# Pitch and radius of a glancing-angle helix

## Result

A column grows under an oblique vapour beam while the substrate turns steadily about its normal. Its axis is a circular helix with pitch and radius

$$P=\frac{2\pi v}{\omega},\qquad R=\frac{v\tan\beta}{\omega}=\frac{P\tan\beta}{2\pi}.$$

**Symbols.**

- $v>0$ is the vertical growth speed: the rate at which the column tip gains height above the substrate.
- $\omega>0$ is the angular speed of the substrate in rad/s, counterclockwise when seen from above.
- $\beta$ is the tilt of the column axis from the substrate normal, with $0<\beta<\pi/2$.
- $P$ is the height gained in one full turn, and $R$ is the distance of the column axis from the helix axis.

**Premises.** The speeds $v$ and $\omega$ and the tilt $\beta$ are constant. The column tracks the beam: at each instant the tip advances towards the azimuth at which the source then stands. Problems 1 and 2 prove the result, Problems 3 and 4 draw geometric consequences, and Problems 5 and 6 replace tracking and constant speed by weaker premises. Problem 7 designs a filter.

**Coordinates.** The axes $x,y,z$ are fixed to the substrate, with $z$ along the outward normal. Growth starts at the origin at $t=0$, when the source stands at the azimuth of $+x$.

## Problem 1. The source seen from the substrate

The source is at rest in the laboratory. Find the horizontal unit vector $\mathbf u(t)$ that points towards it, in substrate coordinates.

### Solution

**Answer.**
$$\mathbf u(t)=(\cos\omega t,\,-\sin\omega t).$$

**Proof.** Let the laboratory axes coincide with the substrate axes at $t=0$. A vector with substrate components $\mathbf s$ has laboratory components $D\mathbf s$, where

$$D=\begin{pmatrix}\cos\omega t&-\sin\omega t\\ \sin\omega t&\cos\omega t\end{pmatrix}.$$

The direction to the source has the constant laboratory components $(1,0)$. Hence $\mathbf u=D^{-1}(1,0)^{T}$, and the inverse of a rotation is the rotation through the opposite angle. This gives the stated vector. Seen from the substrate, the source therefore circles clockwise while the substrate turns counterclockwise.

## Problem 2. The path of the column tip

Find the path of the tip of a tracking column, and from it the pitch and the radius.

### Solution

**Answer.**
$$x=R\sin\omega t,\qquad y=-R(1-\cos\omega t),\qquad z=vt,$$
with $R=v\tan\beta/\omega$ and $P=2\pi v/\omega$.

**Proof.** The tilt fixes the ratio of horizontal to vertical speed. The vertical speed is $v$, so the horizontal speed is $v\tan\beta$. Tracking gives it the direction $\mathbf u(t)$:

$$\dot x=v\tan\beta\cos\omega t,\qquad \dot y=-v\tan\beta\sin\omega t,\qquad \dot z=v.$$

Integration from the origin gives the stated path. It satisfies

$$x^2+(y+R)^2=R^2,$$

so its horizontal projection is a circle of radius $R$ about the point $(0,-R)$. The helix axis is the vertical line through that point, displaced from the seed by one radius.

One turn takes $T=2\pi/\omega$, during which the tip rises by $P=vT=2\pi v/\omega$. Substitution of $v/\omega=P/(2\pi)$ into $R$ gives $R=P\tan\beta/(2\pi)$.

**Consequences.** At fixed tilt, $R/P$ is independent of both speeds. A change of $\omega$ rescales the helix without changing its shape. A prescribed pair $(P,R)$ requires the tilt $\beta=\arctan(2\pi R/P)$.

## Problem 3. Length, curvature and handedness

For the helix of Problem 2, find the length of column axis per turn, the curvature $\kappa$ and the torsion $\tau$. The torsion is counted positive for a right-handed helix.

### Solution

**Answer.**
$$L=\frac{P}{\cos\beta},\qquad \kappa=\frac{\pi\sin2\beta}{P},\qquad \tau=-\frac{2\pi\cos^2\beta}{P}.$$

Counterclockwise rotation of the substrate, seen from above, gives a left-handed helix.

**Proof.** Use the height $z$ as parameter and put $k=\omega/v=2\pi/P$ and $m=\tan\beta$. With primes for derivatives with respect to $z$,

$$\mathbf r'=(m\cos kz,\,-m\sin kz,\,1),$$
$$\mathbf r''=(-km\sin kz,\,-km\cos kz,\,0).$$

The length per unit height is $|\mathbf r'|=\sqrt{1+m^2}=1/\cos\beta$, which gives $L$ after multiplication by $P$.

The cross product is

$$\mathbf r'\times\mathbf r''=(km\cos kz,\,-km\sin kz,\,-km^2),$$

with magnitude $km\sqrt{1+m^2}$. Therefore

$$\kappa=\frac{|\mathbf r'\times\mathbf r''|}{|\mathbf r'|^3}=\frac{km}{1+m^2}=k\sin\beta\cos\beta=\frac{\pi\sin2\beta}{P}.$$

The third derivative is $\mathbf r'''=(-k^2m\cos kz,\,k^2m\sin kz,\,0)$, so

$$\tau=\frac{(\mathbf r'\times\mathbf r'')\cdot\mathbf r'''}{|\mathbf r'\times\mathbf r''|^2}=\frac{-k^3m^2}{k^2m^2(1+m^2)}=-k\cos^2\beta.$$

The negative sign means a left-handed helix. Reversing the rotation replaces $y$ by $-y$, which reverses the handedness and leaves $P$, $R$, $L$ and $\kappa$ unchanged.

**Consequence.** The tip moves along its own axis at speed $g=v/\cos\beta$. If $g$ is the known speed, the pitch is $P=2\pi g\cos\beta/\omega$.

## Problem 4. Open bore and neighbouring columns

Let every horizontal section of a column be a disc of diameter $d$ centred on the column axis. Find when the helix encloses an open vertical bore, and when two columns grown from separate seeds stay apart.

### Solution

**Answer.** A bore of radius $R-d/2$ is open when
$$d<2R,\qquad\text{or equivalently}\qquad P\tan\beta>\pi d.$$
Two columns of equal diameter $d$ stay apart when their seeds are more than $d$ apart, whatever the value of $R$.

**Proof.** At each height the centre of the disc lies at distance $R$ from the helix axis. For $d<2R$, the points of the disc lie at distances from $R-d/2$ to $R+d/2$ from that axis. Points closer than $R-d/2$ are therefore uncovered at every height. For $d\ge2R$, the disc reaches the helix axis at every height, and no bore remains. Inserting $R=P\tan\beta/(2\pi)$ gives the second form of the condition.

For the neighbours, let both columns have the same $v$, $\omega$ and $\beta$ and start together. Their displacements from their seeds are then equal at each height. The separation of the two disc centres equals the seed separation, and two discs of diameter $d$ are disjoint when their centres are more than $d$ apart.

## Problem 5. A column that follows the beam with a lag

Replace tracking by a relaxation model. Let $\sigma=dx/dz+i\,dy/dz$ be the horizontal slope of the column axis, written as a complex number. It relaxes towards the slope set by the source over a height $\ell>0$:

$$\ell\frac{d\sigma}{dz}+\sigma=\tan\beta\,e^{-ikz},\qquad k=\frac{2\pi}{P},\qquad \sigma(0)=0.$$

Here $\beta$ is the tilt that the column reaches under a source at rest. Find the pitch and radius after the initial transient.

### Solution

**Answer.** With $q=k\ell=2\pi\ell/P$, the pitch remains $P$ and the radius becomes

$$R_\ell=\frac{P\tan\beta}{2\pi\sqrt{1+q^2}}.$$

The azimuth of the column lags that of the source by $\arctan q$.

**Proof.** Trying $\sigma=Ae^{-ikz}$ gives $A(1-iq)=\tan\beta$. Adding the homogeneous solution that makes $\sigma(0)=0$ yields

$$\sigma=A\left(e^{-ikz}-e^{-z/\ell}\right),\qquad A=\frac{\tan\beta}{1-iq}.$$

Integration from the seed gives the position $\zeta=x+iy$:

$$\zeta=-\frac{i\tan\beta}{k}+\frac{iA}{k}e^{-ikz}+A\ell\,e^{-z/\ell}.$$

The constant follows from $\zeta(0)=0$, because $A(i/k+\ell)=(iA/k)(1-iq)=i\tan\beta/k$.

The last term decays with height. The middle term describes a circle with one revolution per height $P$ and radius $|A|/k$. Since $|1-iq|=\sqrt{1+q^2}$, this radius is $R_\ell$. The factor $1/(1-iq)$ has phase $+\arctan q$, while the source phase $-kz$ decreases with height. The column is therefore behind the source by that angle.

**Consequences.**

- The constant term is $-iR$, with $R$ the radius of the tracking column. The lag leaves the helix axis in place.
- After the transient, the actual tilt $\beta_\ell$ obeys $\tan\beta_\ell=\tan\beta/\sqrt{1+q^2}$. Thus $R_\ell=P\tan\beta_\ell/(2\pi)$: the radius formula keeps its form when the actual tilt is inserted.
- The transient offset, relative to $R_\ell$, is $q\,e^{-z/\ell}$. For $q>\delta>0$ it falls to $\delta$ at the height $\ell\ln(q/\delta)$.
- The function $(1+s)^{-1/2}$ is convex for $s\ge0$ and lies on or above its tangent $1-s/2$. With $s=q^2$, the relative loss of radius is at most $q^2/2$. A loss of at most $\delta$ is guaranteed when $\ell\le P\sqrt{2\delta}/(2\pi)$.

The limit $q\to0$ restores $R_\ell=R$ and zero lag angle. Tracking is thus the limit in which the relaxation height is small compared with $P/(2\pi)$.

## Problem 6. A drifting growth speed

A tracking column grows at speed $v(t)=v_0(1+\gamma t)$, positive throughout the run, with constant $\omega$ and $\beta$. Find the height of the $n$th turn and the sideways shift per turn. Then find a rotation programme that restores a constant pitch.

### Solution

**Answer.** With $T=2\pi/\omega$, $P_0=v_0T$ and $R_0=v_0\tan\beta/\omega$,

$$P_n=P_0\left[1+\gamma T\left(n-\tfrac12\right)\right],\qquad \Delta x=0,\qquad \Delta y=R_0\gamma T.$$

The programme $\omega(t)=2\pi v(t)/P$ gives a helix of constant pitch $P$.

**Proof.** The $n$th turn lasts from $(n-1)T$ to $nT$. Its height is

$$P_n=\int_{(n-1)T}^{nT}v_0(1+\gamma t)\,dt=v_0T+\frac{v_0\gamma T^2}{2}\left[n^2-(n-1)^2\right],$$

and $n^2-(n-1)^2=2n-1$ gives the stated form.

In the horizontal displacement, the constant part of $v$ integrates to zero over a turn. The drifting part contributes

$$\Delta x=v_0\gamma\tan\beta\int t\cos\omega t\,dt=v_0\gamma\tan\beta\left[\frac{t\sin\omega t}{\omega}+\frac{\cos\omega t}{\omega^2}\right]=0,$$

$$\Delta y=-v_0\gamma\tan\beta\int t\sin\omega t\,dt=v_0\gamma\tan\beta\left[\frac{t\cos\omega t}{\omega}-\frac{\sin\omega t}{\omega^2}\right]=\frac{v_0\gamma T\tan\beta}{\omega},$$

where integrals and brackets run over the $n$th turn. The last expression is $R_0\gamma T$.

For the programme, let $\varphi$ be the angle through which the substrate has turned. Then $d\varphi/dz=\omega(t)/v(t)=2\pi/P$, so $\varphi=2\pi z/P$. The slope at height $z$ is the same as for constant speeds, and the path is the helix of Problem 2.

## Problem 7. A TiO₂ chiral filter of 350 nm pitch

A model TiO₂ film is to contain 10 full turns of pitch 350 nm. The assumed growth speed is 0.5 nm/s, and the assumed tilt under a source at rest is 40°. The columns have an assumed diameter of 40 nm and an assumed relaxation height of 10 nm.

Find the rotation speed, the run time and the helix geometry. Then find the effect of an assumed rise of the growth speed by 4 % over the planned run, at constant rotation speed.

### Solution

**Answer.** The substrate must turn at 0.00898 rad/s, or one turn in 700 s. The tracking column has radius 46.7 nm, and the relaxation model gives 46.0 nm.

**Rotation.** Problem 2 gives $\omega=2\pi v/P$ and $T=P/v$, hence the two values above. The film is 3500 nm thick after 10 turns, which take 7000 s.

**Radius.** For a tracking column, $R=P\tan\beta/(2\pi)$ gives 46.7 nm. For the relaxation model, $q=2\pi\ell/P$ is 0.180. Problem 5 then lowers the radius by 1.57 %, to 46.0 nm, while the pitch stays at 350 nm.

The helix radius is plotted against the pitch for a fixed tilt of 40° under a source at rest, for a tracking column and for relaxation heights of 10 nm and 30 nm. The lag lowers the radius at every pitch, and in proportion most strongly at small pitch. The horizontal line marks half the column diameter, 20 nm, above which the bore of Problem 4 is open; a greater relaxation height moves this opening to a larger pitch.

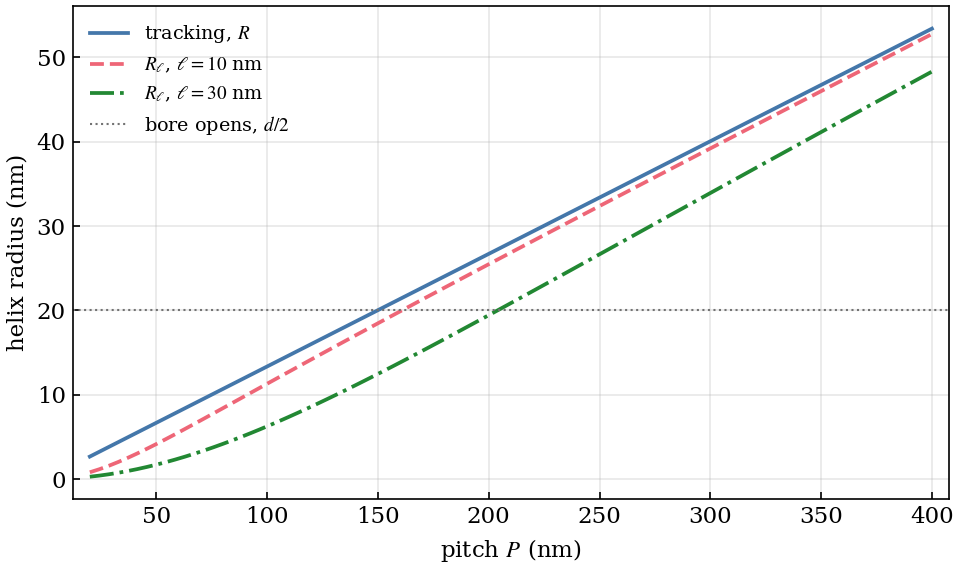

**Geometry.** The actual tilt $\beta_\ell$ replaces $\beta$ in the formulas of Problem 3, and $R_\ell$ replaces $R$ in the bore radius of Problem 4.

| Quantity of the model helix | Value |
|---|---|
| actual tilt $\beta_\ell$ | 39.6° |
| azimuth lag $\arctan q$ | 10.2° |
| axis length per turn $P/\cos\beta_\ell$ | 454 nm |
| radius of curvature $P/(\pi\sin2\beta_\ell)$ | 113 nm |
| bore radius $R_\ell-d/2$ | 26.0 nm |

The bore radius is positive, so the helix is open along its axis. The transient offset falls to 1 % of the radius at a height of 28.9 nm. A radius loss of at most 1 % is guaranteed for relaxation heights up to 7.88 nm.

**Drift.** Let $N$ be the number of turns and $\eta$ the fractional rise of the speed over the run, so that $\gamma NT=\eta$. The starting speed is the design value, hence $P_0=P$. Problem 6 gives

$$P_1=P\left(1+\frac{\eta}{2N}\right),\qquad P_N=P\left[1+\frac{\eta(N-\frac12)}{N}\right].$$

The first turn is 350.7 nm high and the last 363.3 nm. In the tracking limit, the column also shifts sideways by $R\eta$, which is 1.87 nm over the whole run. Raising the rotation speed in proportion to the growth speed keeps every turn at 350 nm and removes this shift.

The assumed speed, tilt, diameter, relaxation height and drift determine these values together with the prescribed pitch and number of turns. They describe the model film; no bulk property of TiO₂ enters.